# Optical f-sum and superconvergence rules

## Conventions and premises

The medium is linear, local, isotropic and nonmagnetic. Units are SI, and fields vary as $e^{-i\omega t}$. The nuclei are held fixed. The electrons are nonrelativistic, have charge $-e$ and mass $m$, and move in potentials that depend on their positions. Their total number density $N$ defines the plasma frequency $\omega_p$ through

$$\omega_p^2=\frac{Ne^2}{\varepsilon_0 m}.$$

The polarisation $P$ responds causally to the electric field $\mathcal E$ through a kernel $G$, whose transform gives the dielectric function:

$$P(t)=\varepsilon_0\int_0^\infty G(\tau)\,\mathcal E(t-\tau)\,d\tau,\qquad \varepsilon(\omega)-1=\int_0^\infty G(\tau)\,e^{i\omega\tau}\,d\tau .$$

The transform is taken for $\operatorname{Im}\omega>0$, and values on the real axis are limits from above. Four premises are used.

1. $G$ is real and three times continuously differentiable for $\tau\ge0$, and $G'''$ is absolutely integrable. Then $G$ grows at most quadratically, so $\varepsilon$ is analytic for $\operatorname{Im}\omega>0$ and obeys $\varepsilon(-\omega^*)=\varepsilon(\omega)^*$.
2. The difference $\varepsilon-i\sigma_0/(\varepsilon_0\omega)$ is continuous in the closed upper half-plane. Here $\sigma_0\ge0$ is the dc conductivity, which is zero for an insulator.
3. The medium is passive: $\operatorname{Im}\varepsilon\ge0$ for real $\omega>0$.
4. $\varepsilon$ has no zero on the real axis.

## Problem 1. The high-frequency limit

Find $G(0)$ and $G'(0)$ from the response to a field pulse $\mathcal E=A\,\delta(t)$ along $x$, and deduce the form of $\varepsilon$ at large $|\omega|$.

*Predict before reading on: do the forces that bind the electrons enter the leading term?*

**Solution.** The pulse multiplies the wave function by $\exp(-ieA\sum_j x_j/\hbar)$. This factor leaves the probability density unchanged and shifts each electron's momentum by $-eA$. Just after the pulse, the induced polarisation is therefore zero and the induced current density is $dP/dt=Ne^2A/m$. Since $P(t)=\varepsilon_0AG(t)$,

$$G(0)=0,\qquad G'(0)=\omega_p^2 .$$

Three integrations by parts give

$$\varepsilon-1=\frac{iG(0)}{\omega}-\frac{G'(0)}{\omega^2}-\frac{i}{\omega^3}\left[G''(0)+\int_0^\infty G'''(\tau)\,e^{i\omega\tau}d\tau\right].$$

For $\operatorname{Im}\omega\ge0$ the exponential has modulus at most 1, so premise 1 bounds the bracket. Hence, uniformly in direction in the upper half-plane,

$$\varepsilon(\omega)=1-\frac{\omega_p^2}{\omega^2}+O(|\omega|^{-3}).\tag{1}$$

The leading term contains the electron density and is independent of the binding forces.

## Problem 2. One contour, two integrals

Let $F$ be analytic for $\operatorname{Im}\omega>0$, continuous up to the real axis except possibly at the origin, and symmetric in the sense $F(-\omega^*)=F(\omega)^*$. With real constants $a$ and $b$, suppose that, uniformly in direction,

$$\omega F\to ia\quad(\omega\to0),\qquad F=-\frac{b}{\omega^2}+O(|\omega|^{-3})\quad(|\omega|\to\infty).$$

Evaluate the integrals of $\omega\operatorname{Im}F$ and of $\operatorname{Re}F$ over positive frequencies.

*Predict: which integral is fixed by the behaviour at infinity, and which by the behaviour at the origin?*

**Solution.** Follow the real axis from $-R$ to $-r$, pass clockwise over the origin on a semicircle of radius $r$, continue to $R$, and return counterclockwise on a semicircle of radius $R$. By Cauchy's theorem, the integrals of $\omega F$ and of $F$ around this contour vanish. The integral of $d\omega/\omega$ is $-i\pi$ on the small arc and $+i\pi$ on the large one. Let $r\to0$ and $R\to\infty$.

For $\omega F$, the small arc contributes zero and the large arc contributes $-i\pi b$. The two straight pieces combine into the integral of $\omega(F-F^*)=2i\omega\operatorname{Im}F$ over positive $\omega$.

For $F$, the large arc contributes zero and the small arc contributes $(ia)(-i\pi)=\pi a$. The straight pieces combine into the integral of $F+F^*=2\operatorname{Re}F$.

Setting each total to zero gives

$$\int_0^\infty\omega\operatorname{Im}F\,d\omega=\frac{\pi b}{2},\qquad \int_0^\infty\operatorname{Re}F\,d\omega=-\frac{\pi a}{2}.\tag{2}$$

The first integral is fixed at infinity and the second at the origin. A relation of the second kind, in which the large arc drops out because $F$ decays faster than $1/\omega$, is called a superconvergence rule.

## Problem 3. Rules for the dielectric function

Apply (2) to $F=\varepsilon-1$ and check the results on a Drude conductor. For an insulator, also express the static value $\varepsilon_s=\varepsilon(0)$ as an integral over the absorption.

*Predict: does the net area under $\operatorname{Re}\varepsilon-1$ vanish for a conductor?*

**Solution.** Equation (1) gives $b=\omega_p^2$, and premise 2 gives $a=\sigma_0/\varepsilon_0$. The first result is the f-sum rule,

$$\int_0^\infty\omega\operatorname{Im}\varepsilon\,d\omega=\frac{\pi}{2}\omega_p^2,\tag{3}$$

and the second is

$$\int_0^\infty(\operatorname{Re}\varepsilon-1)\,d\omega=-\frac{\pi\sigma_0}{2\varepsilon_0}.\tag{4}$$

The net area is zero for an insulator and negative for a conductor.

The Drude function $\varepsilon=1-\omega_p^2/[\omega(\omega+i\gamma)]$, with damping rate $\gamma>0$, has $\sigma_0=\varepsilon_0\omega_p^2/\gamma$ and

$$\omega\operatorname{Im}\varepsilon=\frac{\omega_p^2\gamma}{\omega^2+\gamma^2},\qquad \operatorname{Re}\varepsilon-1=-\frac{\omega_p^2}{\omega^2+\gamma^2}.$$

Since $\int_0^\infty d\omega/(\omega^2+\gamma^2)=\pi/(2\gamma)$, the two integrals are $\pi\omega_p^2/2$ and $-\pi\omega_p^2/(2\gamma)$, in agreement with (3) and (4).

For an insulator, choose $F=i(\varepsilon-1)/\omega$. It has the required symmetry, with $a=\varepsilon_s-1$, $b=0$ and $\operatorname{Re}F=-\operatorname{Im}\varepsilon/\omega$. The second formula of (2) gives

$$\varepsilon_s-1=\frac{2}{\pi}\int_0^\infty\frac{\operatorname{Im}\varepsilon}{\omega}\,d\omega.\tag{5}$$

## Problem 4. Can the dielectric function vanish?

A zero of $\varepsilon$ inside the contour would be a pole of $1/\varepsilon$ and could be a branch point of $\sqrt\varepsilon$. Show that the upper half-plane contains no such zero.

*Predict: which premise, unused so far, supplies an inequality?*

**Solution.** The inequality comes from passivity. The function $v=\operatorname{Im}[\omega(\varepsilon-1)]$ is harmonic for $\operatorname{Im}\omega>0$. It is continuous up to the real axis by premise 2, and it tends to zero at infinity by (1). On the real axis it equals $\omega\operatorname{Im}\varepsilon$, which is even in $\omega$ and nonnegative by premise 3; at the origin it equals $\sigma_0/\varepsilon_0\ge0$.

The minimum principle for harmonic functions then gives $v\ge0$ throughout the half-plane. Therefore

$$\operatorname{Im}(\omega\varepsilon)=\operatorname{Im}\omega+v>0\qquad(\operatorname{Im}\omega>0),$$

so $\varepsilon$ cannot vanish there, and $1/\varepsilon$ is analytic. The half-plane is simply connected, so $\varepsilon$ also has an analytic square root. The branch that tends to 1 at infinity defines the complex refractive index $\tilde n$, written $n+i\kappa$ on the real axis. Both $1/\varepsilon$ and $\tilde n$ inherit the symmetry of $\varepsilon$, and premise 4 makes them continuous up to the real axis away from the origin.

## Problem 5. Rules for the loss function and the index

Apply (2) to $1/\varepsilon-1$ and to $\tilde n-1$. The quantity $\operatorname{Im}(-1/\varepsilon)$ is called the loss function.

*Predict: does the conductivity appear in the rule for $n-1$, as it does in (4)?*

**Solution.** Expanding the reciprocal and the square root of (1) gives

$$\frac1\varepsilon-1=\frac{\omega_p^2}{\omega^2}+O(|\omega|^{-3}),\qquad \tilde n-1=-\frac{\omega_p^2}{2\omega^2}+O(|\omega|^{-3}).$$

For $1/\varepsilon-1$, therefore, $b=-\omega_p^2$. At the origin $1/\varepsilon$ tends to $1/\varepsilon_s$ in an insulator and to zero in a conductor, so $a=0$ in both cases:

$$\int_0^\infty\omega\operatorname{Im}\left(-\frac1\varepsilon\right)d\omega=\frac{\pi}{2}\omega_p^2,\qquad \int_0^\infty\left(\operatorname{Re}\frac1\varepsilon-1\right)d\omega=0.\tag{6}$$

For $\tilde n-1$, the coefficient is $b=\omega_p^2/2$. At the origin $\tilde n$ is bounded in an insulator and grows as $|\omega|^{-1/2}$ in a conductor. In both cases $\omega(\tilde n-1)\to0$, so again $a=0$:

$$\int_0^\infty\omega\,\kappa\,d\omega=\frac{\pi}{4}\omega_p^2,\qquad \int_0^\infty(n-1)\,d\omega=0.\tag{7}$$

The conductivity drops out because the square root weakens the pole to an integrable singularity. Since $n<1$ at sufficiently high frequency, (7) requires $n>1$ in some other range. Rules (3), (4), (6) and (7) hold for a medium that meets premises 1–4 and has the high-frequency form (1).

## Problem 6. A model of silicon

Divide the 14 electrons of a silicon atom into $z_v=$ 4 valence electrons and $z_c=$ 10 core electrons. Give each group one damped oscillator. In terms of the photon energy $E=\hbar\omega$ and the atom density $N_a$,

$$\varepsilon(E)=1+\frac{z_vE_1^2}{E_v^2-E^2-i\Gamma_vE}+\frac{z_cE_1^2}{E_c^2-E^2-i\Gamma_cE},\qquad E_1^2=\frac{\hbar^2N_ae^2}{\varepsilon_0m}.\tag{8}$$

The assumed parameters of this model are $N_a=$ 5 × 10²² cm⁻³, the core resonance $E_c=$ 200 eV, and the widths $\Gamma_v=$ 2 eV and $\Gamma_c=$ 20 eV. The numerical results below belong to the model.

Fix $E_v$ from the static dielectric constant of silicon, $\varepsilon_s=$ 11.7 (compiled value, Ioffe Institute). Then check the premises and the superconvergence rules for $\operatorname{Re}\varepsilon$ and $n$.

*Predict: which group dominates the f-sum (3), and which the static sum (5)?*

**Solution.** The assumed density gives $E_1=$ 8.30 eV. Define the core background $\varepsilon_b=1+z_cE_1^2/E_c^2$, which equals 1.0172. Setting $E=0$ in (8) gives

$$E_v=E_1\sqrt{\frac{z_v}{\varepsilon_s-\varepsilon_b}},$$

so $E_v=$ 5.08 eV.

Each oscillator term is the transform of an exponentially damped sine, so premises 1 and 2 hold with $\sigma_0=0$. Premises 3 and 4 hold because $\operatorname{Im}\varepsilon>0$ for $E>0$ and $\varepsilon_s>0$. At large $E$, equation (8) takes the form (1) with $\hbar\omega_p=E_1\sqrt{z_v+z_c}$, which is 31.1 eV.

Applied to each oscillator separately, (3) and (5) show that the core carries 71% of the f-sum but 0.16% of $\varepsilon_s-1$. The core thus dominates the f-sum, and the valence electrons dominate the static sum.

Numerical integration of $\operatorname{Re}\varepsilon-1$ over $E$ gives 63.99 eV below $E_v$ and -63.99 eV above it. For $n-1$ the two areas are 14.71 eV and -14.71 eV. Each pair cancels, as (4) and (7) require.

## Problem 7. Counting electrons up to a cutoff

Turn the three weighted sums in (3), (6) and (7) into numbers of electrons per atom, counted up to a photon energy $W$. Evaluate them for the model.

*Predict: the three counts share their limit as $W\to\infty$. Must they agree at finite $W$?*

**Solution.** Dividing each sum by its value for one electron per atom gives

$$\begin{aligned}
Z_\varepsilon(W)&=\frac{2}{\pi E_1^2}\int_0^WE\operatorname{Im}\varepsilon\,dE,\\
Z_L(W)&=\frac{2}{\pi E_1^2}\int_0^WE\operatorname{Im}\left(-\frac1\varepsilon\right)dE,\\
Z_\kappa(W)&=\frac{4}{\pi E_1^2}\int_0^WE\,\kappa\,dE .
\end{aligned}\tag{9}$$

Numerical integration with (8) yields the following values.

| $W$ (eV) | $Z_\varepsilon$ | $Z_\kappa$ | $Z_L$ |
|---|---|---|---|
| 10 | 3.390 | 2.080 | 0.030 |
| 25 | 3.791 | 3.739 | 3.558 |
| 60 | 3.921 | 3.887 | 3.786 |
| 2000 | 13.933 | 13.933 | 13.933 |
| $\infty$ | 14.000 | 14.000 | 14.000 |

All three counts tend to $z_v+z_c$, but they differ at finite $W$. At 60 eV, between the valence and core resonances, they are ordered as $Z_L<Z_\kappa<Z_\varepsilon<z_v$.

## Problem 8. Recovering the valence count

Account for the shortfalls at $W=$ 60 eV and recover $z_v$ from each count. For energies below the core resonance, approximate the core term in (8) by its static value.

*Predict: can a core that polarises without absorbing change any of the counts?*

**Solution.** With the core term frozen,

$$\frac{\varepsilon}{\varepsilon_b}=1+\frac{z_vE_1^2/\varepsilon_b}{E_v^2-E^2-i\Gamma_vE}.$$

This ratio meets the four premises and has the high-frequency form (1), with $z_vE_1^2/\varepsilon_b$ in place of $(\hbar\omega_p)^2$. Apply (3), (6) and (7) to it. Returning to $\varepsilon$ multiplies the three integrals by $\varepsilon_b$, $1/\varepsilon_b$ and $\sqrt{\varepsilon_b}$ respectively, so the frozen-core counts have the limits

$$Z_\varepsilon\to z_v,\qquad Z_L\to\frac{z_v}{\varepsilon_b^2},\qquad Z_\kappa\to\frac{z_v}{\sqrt{\varepsilon_b}}.\tag{10}$$

Core polarisation leaves the first limit unchanged and lowers the other two to 3.866 and 3.966.

Inverting the frozen-core function gives

$$-\frac1\varepsilon=-\frac1{\varepsilon_b}+\frac{z_vE_1^2/\varepsilon_b^2}{E_L^2-E^2-i\Gamma_vE},\qquad E_L^2=E_v^2+\frac{z_vE_1^2}{\varepsilon_b}.$$

The loss function therefore resonates at $E_L=$ 17.2 eV. The first cutoff in the table lies above $E_v$ and below $E_L$, so there $Z_\varepsilon$ includes its resonance while $Z_L$ does not.

The three counts collect the valence electrons at different energies: $Z_\varepsilon$ in a peak at $E_v$, $Z_L$ in a peak at $E_L$, and $Z_\kappa$ over a broad band that spans the interval between them. The curves are the integrands of (9), prefactors included, for the full model (8) with $\Gamma_v=$ 2 eV, so the area under each up to $W$ is the corresponding count. The cutoff at 10 eV takes in most of the valence weight of $Z_\varepsilon$, about half that of $Z_\kappa$ and almost none of that of $Z_L$.

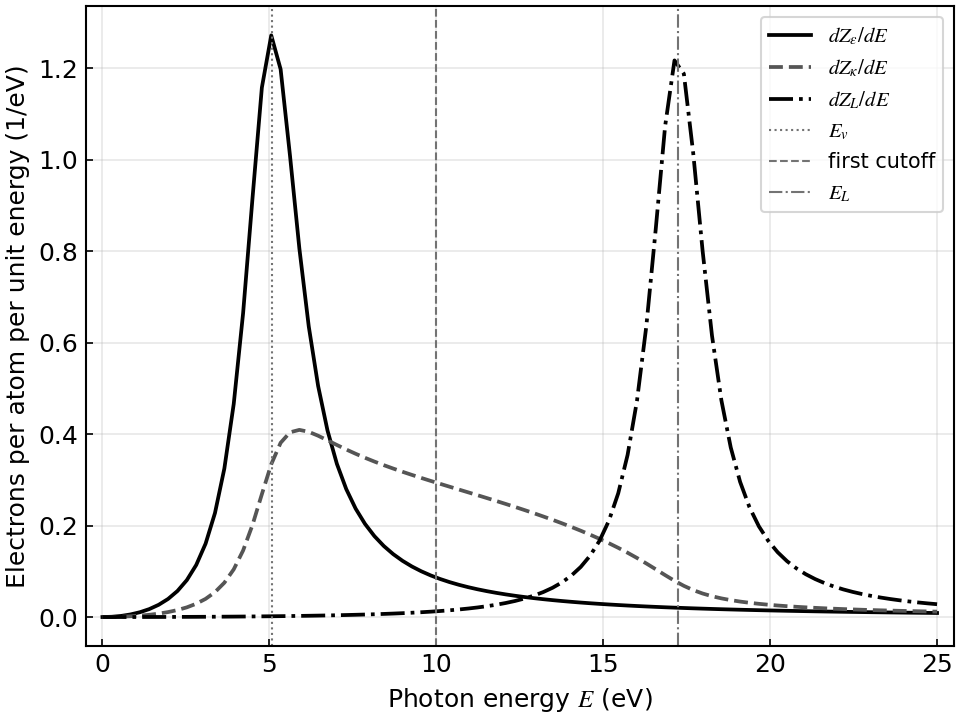

A finite cutoff also omits the valence tail. For $E\gg E_L$,

$$E\operatorname{Im}\varepsilon\simeq\frac{z_vE_1^2\Gamma_v}{E^2},\qquad \operatorname{Im}\left(-\frac1\varepsilon\right)\simeq\frac{\operatorname{Im}\varepsilon}{\varepsilon_b^2},\qquad \kappa\simeq\frac{\operatorname{Im}\varepsilon}{2\sqrt{\varepsilon_b}}.$$

Integrating from $W$ to infinity shows that, to leading order in $1/W$, each count misses the same fraction $2\Gamma_v/(\pi W)$ of its limit (10). With $q=1-2\Gamma_v/(\pi W)$, the three estimates of the valence count are

$$z_v\simeq\frac{Z_\varepsilon}{q},\qquad z_v\simeq\frac{\varepsilon_b^2Z_L}{q},\qquad z_v\simeq\frac{\sqrt{\varepsilon_b}\,Z_\kappa}{q}.$$

At $W=$ 60 eV the factor is $q=$ 0.9788, and the counts from the full model give 4.006, 4.002 and 4.005 respectively. The three truncated sums thus return the model's 4 valence electrons per atom, with a largest deviation of 0.15%. This count corresponds to a valence density $z_vN_a$ of 2.0 × 10²³ cm⁻³ and a valence plasma energy $E_1\sqrt{z_v}$ of 16.6 eV.